# Reading a delay from the dips

In a model thermoreflectance experiment, ideal short pulses heat a uniform metal film on an insulator, and probe pulses read its temperature after a delay $\tau$. The lock-in signal $Z$ is a sum over sidebands of the pulse repetition frequency $\omega_s$; $Z_M$ keeps those up to $\pm M$. The error is measured against $F/c$, the temperature jump from one pulse ($F$: mean absorbed energy per area; $c$: film heat capacity per area). One delay is unlabelled.

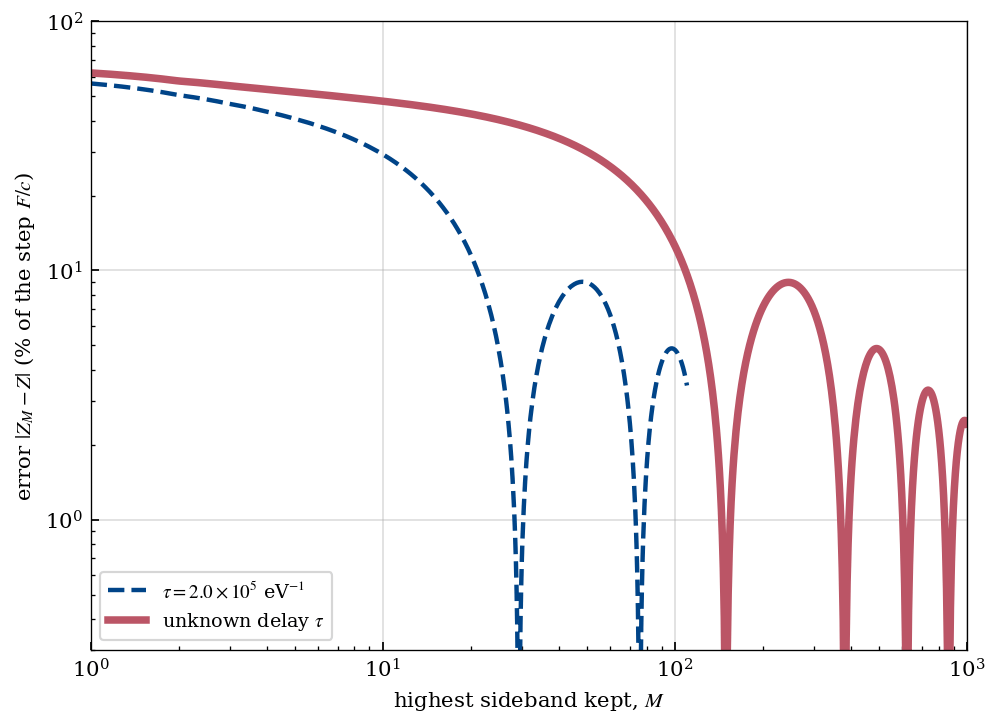

## The hidden delay

Compare the first dips. The solid one lies about five times farther along in $M$, so its delay is about five times shorter: $\tau\approx4\times10^4\ \mathrm{eV^{-1}}$, or 26 ps.

The inverse scaling holds because, at high frequency, the film stores heat. Each omitted pair $\pm m$ then contributes nearly $(F/c)\sin(m\omega_s\tau)/(\pi m)$, so for delays far below the pulse period only $M\tau$ matters.

Probing equally long before the next pulse would give the same dips. But heat storage alone starts the curve near 50%; heat loss raises that just after a pulse and lowers it just before. The solid curve starts at 62%.

## Prediction: halve that delay

Every solid dip should move to twice its present $M$, leaving only the first two inside the frame. The arch between them should keep its height: a shorter delay shifts this overshoot without lowering it.